# Appendix: The first-order electron-phonon vertex

## Premises and conventions

A crystal is described by a Born–von Karman supercell of $N$ unit cells with lattice vectors $\mathbf R_p$, and all functions of position are periodic over the supercell. Wavevectors $\mathbf k$ and $\mathbf q$ run over the $N$ allowed points of one Brillouin zone. Atom $\kappa$ of cell $p$ has mass $M_\kappa$ and is displaced from equilibrium by $\Delta\tau_{\kappa\alpha p}$ along Cartesian direction $\alpha$.

Electrons move in a real, local, spin-independent potential $V(\mathbf r;\{\tau\})$. One spin projection is written out; the other adds an identical term. At equilibrium the Bloch states are

$$\psi_{n\mathbf k}(\mathbf r)=N^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}(\mathbf r),$$

with $u_{n\mathbf k}$ lattice periodic and normalised over one cell. The gauge is periodic: $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$ for every reciprocal lattice vector $\mathbf G$, hence $u_{n,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{n\mathbf k}$. The operator $c^\dagger_{n\mathbf k}$ creates an electron in $\psi_{n\mathbf k}$.

The lattice is harmonic and stable. With interatomic force constants $C$, the dynamical matrix is

$$D_{\kappa\alpha,\kappa'\alpha'}(\mathbf q)=(M_\kappa M_{\kappa'})^{-1/2}\sum_p C_{\kappa\alpha 0,\kappa'\alpha' p}\,e^{i\mathbf q\cdot\mathbf R_p}.$$

Its eigenvalues are $\omega_{\mathbf q\nu}^2$ and its orthonormal eigenvectors are $e_{\kappa\alpha,\nu}(\mathbf q)$. Since $D(-\mathbf q)=D(\mathbf q)^*$, the choice $e_{\kappa\alpha,\nu}(-\mathbf q)=e^*_{\kappa\alpha,\nu}(\mathbf q)$ is made, and $\omega_{-\mathbf q\nu}=\omega_{\mathbf q\nu}$. Rigid translations, which have zero frequency, are held at zero displacement and left out of all mode sums; the remaining modes have $\omega_{\mathbf q\nu}>0$.

## Step 1: displacements in phonon operators

Let $p_{\kappa\alpha p}$ be the momentum conjugate to $\Delta\tau_{\kappa\alpha p}$. Define

$$Q_{\mathbf q\nu}=N^{-1/2}\sum_{\kappa\alpha p}\sqrt{M_\kappa}\,e^*_{\kappa\alpha,\nu}(\mathbf q)e^{-i\mathbf q\cdot\mathbf R_p}\Delta\tau_{\kappa\alpha p},$$

$$P_{\mathbf q\nu}=N^{-1/2}\sum_{\kappa\alpha p}M_\kappa^{-1/2}e_{\kappa\alpha,\nu}(\mathbf q)e^{i\mathbf q\cdot\mathbf R_p}p_{\kappa\alpha p}.$$

Orthonormality of the eigenvectors and of the lattice plane waves gives $[Q_{\mathbf q\nu},P_{\mathbf q'\nu'}]=i\hbar\,\delta_{\mathbf q\mathbf q'}\delta_{\nu\nu'}$. The eigenvalue equation of $D$ turns the lattice energy into

$$H_{\rm ph}=\tfrac12\sum_{\mathbf q\nu}\left(P^\dagger_{\mathbf q\nu}P_{\mathbf q\nu}+\omega^2_{\mathbf q\nu}Q^\dagger_{\mathbf q\nu}Q_{\mathbf q\nu}\right).$$

The definitions also imply $Q^\dagger_{\mathbf q\nu}=Q_{-\mathbf q\nu}$ and $P^\dagger_{\mathbf q\nu}=P_{-\mathbf q\nu}$. Now set

$$a_{\mathbf q\nu}=\sqrt{\frac{\omega_{\mathbf q\nu}}{2\hbar}}\,Q_{\mathbf q\nu}+\frac{i}{\sqrt{2\hbar\omega_{\mathbf q\nu}}}\,P^\dagger_{\mathbf q\nu}.$$

The two cross terms of $[a_{\mathbf q\nu},a^\dagger_{\mathbf q'\nu'}]$ contribute one half each, so the commutator is $\delta_{\mathbf q\mathbf q'}\delta_{\nu\nu'}$. In $a^\dagger_{-\mathbf q\nu}$ the $Q$ term is the same and the $P$ term has the opposite sign. Adding and subtracting therefore gives

$$Q_{\mathbf q\nu}=\sqrt{\frac{\hbar}{2\omega_{\mathbf q\nu}}}\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right),\qquad P_{\mathbf q\nu}=i\sqrt{\frac{\hbar\omega_{\mathbf q\nu}}{2}}\left(a^\dagger_{\mathbf q\nu}-a_{-\mathbf q\nu}\right).$$

Substitution in $H_{\rm ph}$ yields $\sum_{\mathbf q\nu}\hbar\omega_{\mathbf q\nu}(a^\dagger_{\mathbf q\nu}a_{\mathbf q\nu}+\tfrac12)$. Inverting the definition of $Q_{\mathbf q\nu}$ by completeness gives the displacement operator

$$\Delta\tau_{\kappa\alpha p}=N^{-1/2}\sum_{\mathbf q\nu}\sqrt{\frac{\hbar}{2M_\kappa\omega_{\mathbf q\nu}}}\;e_{\kappa\alpha,\nu}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_p}\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right).$$

## Step 2: the linear potential and its periodic part

The term of $V$ linear in the displacements is

$$V_1(\mathbf r)=\sum_{\kappa\alpha p}\frac{\partial V(\mathbf r)}{\partial\tau_{\kappa\alpha p}}\,\Delta\tau_{\kappa\alpha p},$$

with derivatives at equilibrium. Moving the displaced atom by a lattice vector moves the change in potential with it, so

$$\frac{\partial V(\mathbf r)}{\partial\tau_{\kappa\alpha p}}=F_{\kappa\alpha}(\mathbf r-\mathbf R_p),$$

where $F_{\kappa\alpha}$ belongs to the atom in cell $0$. Define

$$\partial_{\kappa\alpha,\mathbf q}v(\mathbf r)=\sum_p e^{-i\mathbf q\cdot(\mathbf r-\mathbf R_p)}F_{\kappa\alpha}(\mathbf r-\mathbf R_p).$$

Replacing $\mathbf r$ by $\mathbf r+\mathbf R_s$ permutes the terms of this sum. Terms carried out of the supercell return unchanged, because both $F_{\kappa\alpha}$ and $e^{i\mathbf q\cdot\mathbf r}$ are supercell periodic. Hence $\partial_{\kappa\alpha,\mathbf q}v$ is lattice periodic.

Inserting the displacement operator and using $e^{i\mathbf q\cdot\mathbf R_p}=e^{i\mathbf q\cdot\mathbf r}e^{-i\mathbf q\cdot(\mathbf r-\mathbf R_p)}$ gives

$$V_1(\mathbf r)=N^{-1/2}\sum_{\mathbf q\nu}e^{i\mathbf q\cdot\mathbf r}\,\Delta_{\mathbf q\nu}v(\mathbf r)\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right),$$

$$\Delta_{\mathbf q\nu}v=\sum_{\kappa\alpha}\sqrt{\frac{\hbar}{2M_\kappa\omega_{\mathbf q\nu}}}\;e_{\kappa\alpha,\nu}(\mathbf q)\,\partial_{\kappa\alpha,\mathbf q}v.$$

## Step 3: matrix elements between Bloch states

In second quantisation the one-electron operator $V_1$ becomes

$$H_1=\sum_{mn\mathbf k\mathbf k'}\langle\psi_{m\mathbf k'}|V_1|\psi_{n\mathbf k}\rangle\,c^\dagger_{m\mathbf k'}c_{n\mathbf k}.$$

For each mode the spatial integral is

$$I=\frac1N\int_{\rm supercell}d\mathbf r\;u^*_{m\mathbf k'}\,e^{i(\mathbf k+\mathbf q-\mathbf k')\cdot\mathbf r}\,\Delta_{\mathbf q\nu}v\,u_{n\mathbf k}.$$

Everything except the exponential is lattice periodic. Splitting the supercell into cells therefore produces the factor $\sum_p e^{i(\mathbf k+\mathbf q-\mathbf k')\cdot\mathbf R_p}$. This equals $N$ if $\mathbf k+\mathbf q-\mathbf k'$ is a reciprocal lattice vector $\mathbf G$, and zero otherwise. One $\mathbf k'$ in the zone meets the condition. For it, the periodic gauge gives $u^*_{m\mathbf k'}e^{i\mathbf G\cdot\mathbf r}=u^*_{m,\mathbf k+\mathbf q}$ and $c_{m\mathbf k'}=c_{m,\mathbf k+\mathbf q}$. The factor $N$ cancels the $1/N$ from the Bloch states, leaving a one-cell integral.

## Result

$$\boxed{H_1=N^{-1/2}\sum_{\mathbf k\mathbf q}\sum_{mn\nu}g_{mn\nu}(\mathbf k,\mathbf q)\,c^\dagger_{m,\mathbf k+\mathbf q}c_{n\mathbf k}\left(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}\right)}$$

$$g_{mn\nu}(\mathbf k,\mathbf q)=\langle u_{m,\mathbf k+\mathbf q}|\Delta_{\mathbf q\nu}v|u_{n\mathbf k}\rangle_{\rm cell}.$$

The vertex $g$ is an energy. Since $F_{\kappa\alpha}$ is real, $(\Delta_{\mathbf q\nu}v)^*=\Delta_{-\mathbf q\nu}v$, and so $g^*_{mn\nu}(\mathbf k,\mathbf q)=g_{nm\nu}(\mathbf k+\mathbf q,-\mathbf q)$. Taking the adjoint of $H_1$ and relabelling $\mathbf k+\mathbf q\to\mathbf k$, $-\mathbf q\to\mathbf q$, $m\leftrightarrow n$ then returns $H_1$, which is Hermitian.

## Illustration: frozen-phonon splitting at K in a graphene model

**Model.** Graphene is represented by a honeycomb sheet of carbon atoms of mass $M=$ 12 amu, with one orbital per atom and nearest-neighbour hopping. The orbitals form a fixed orthonormal basis, and the hopping matrix element is $-t(L)$ with

$$t(L)=t_0\,e^{-b(L/d-1)}$$

for bond length $L$. The assumed parameters are $d=$ 1.4 Å, $t_0=$ 3 eV, $b=$ 3 and an optical phonon energy $\hbar\omega=$ 0.2 eV at $\mathbf q=0$. The numbers below are results of this model.

The hopping operator $H$ takes the place of $V$. At $\mathbf q=0$ the operator $\sum_p\partial H/\partial\tau_{\kappa\alpha p}$ commutes with lattice translations and so conserves $\mathbf k$. Inserting the displacement operator gives the boxed form with

$$g_{mn}=\sqrt{\frac{\hbar}{2M\omega}}\sum_{\kappa\alpha}e_{\kappa\alpha}\,\langle m\mathbf k|\sum_p\frac{\partial H}{\partial\tau_{\kappa\alpha p}}|n\mathbf k\rangle,$$

where the Bloch states are normalised over the supercell.

**Mode.** For two equal masses, orthogonality to the translations requires $e_A=-e_B$. Reflection in the sheet separates out-of-plane from in-plane motion, and threefold symmetry makes the in-plane optical pair degenerate. Thus $e_B=-e_A=\hat{\mathbf x}/\sqrt2$ is a normalised eigenvector.

**Vertex.** The bonds from A to B are $\boldsymbol\delta_j=d(\cos\theta_j,\sin\theta_j)$ with $\theta_j=0,\,2\pi/3,\,4\pi/3$. At $\mathbf K=(0,\,4\pi/(3\sqrt3\,d))$ the phases $\mathbf K\cdot\boldsymbol\delta_j$ are $0,\,2\pi/3,\,-2\pi/3$. In the basis of the A and B Bloch sums the diagonal elements vanish and

$$H_{AB}(\mathbf K)=-\sum_j t(L_j)\,e^{i\mathbf K\cdot\boldsymbol\delta_j}.$$

At equilibrium the three phase factors sum to zero, so the two levels coincide. Moving B by $+s\hat{\mathbf x}$ and A by $-s\hat{\mathbf x}$ changes the bond lengths by $2s\cos\theta_j$ to first order. With $\eta=-dt/dL=bt_0/d$ at $L=d$,

$$H_{AB}=2\eta s\sum_j\cos\theta_j\,e^{i\mathbf K\cdot\boldsymbol\delta_j}=2\eta s\left(1+\tfrac12\right)=3\eta s.$$

The eigenvalues are $\pm3\eta s$, and the first-order splitting is $\Delta E=6\eta|s|$.

Write $\ell=\sqrt{\hbar/(2M\omega)}$. Freezing the mode means replacing $N^{-1/2}(a+a^\dagger)$ by a real number $X$, so each atom moves by $\ell e_\kappa X$. Hence $s=\ell X/\sqrt2$. The perturbation at K is $Xg$, and comparison with $H_{AB}=3\eta s$ gives

$$g_{AB}=\frac{3\eta\ell}{\sqrt2},\qquad \Delta E=2|X|g_{AB}=\frac{2\sqrt2\,|s|}{\ell}\,g_{AB}.$$

**Numbers.** The parameters give $\eta=$ 6.43 eV/Å and $\ell=$ 0.0295 Å, hence $g_{AB}=$ 0.402 eV. For $s=$ 0.01 Å, $X=$ 0.479 and the vertex predicts $\Delta E=$ 0.3857 eV.

Diagonalising the model with the full bond lengths and exponential hopping gives splittings of 0.3803 eV for $+s$ and 0.3913 eV for $-s$. Here $H_{AB}$ is real and changes sign with $s$, so the mean of the two splittings is $H_{AB}(s)-H_{AB}(-s)$, which contains no even powers of $s$. This mean is 0.3858 eV and agrees with the vertex prediction to within one part in a thousand.

The first-order vertex prediction is compared with the splittings from the full diagonalisation for both signs of the displacement, as functions of $|s|$ at fixed $d=$ 1.4 Å, $t_0=$ 3 eV and $b=$ 3. The full splitting lies below the straight line of the vertex for $+|s|$ and above it for $-|s|$, and both curves approach that line as $|s|$ goes to zero.

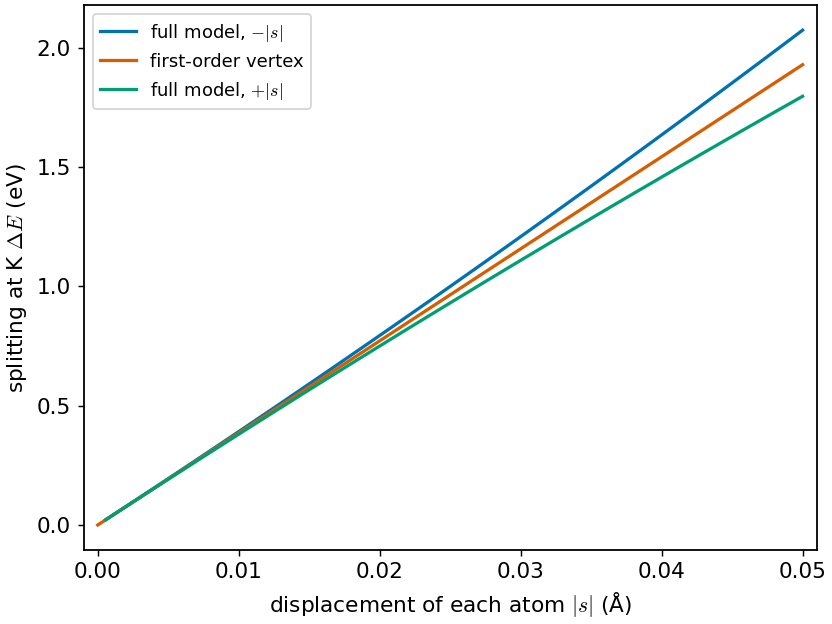

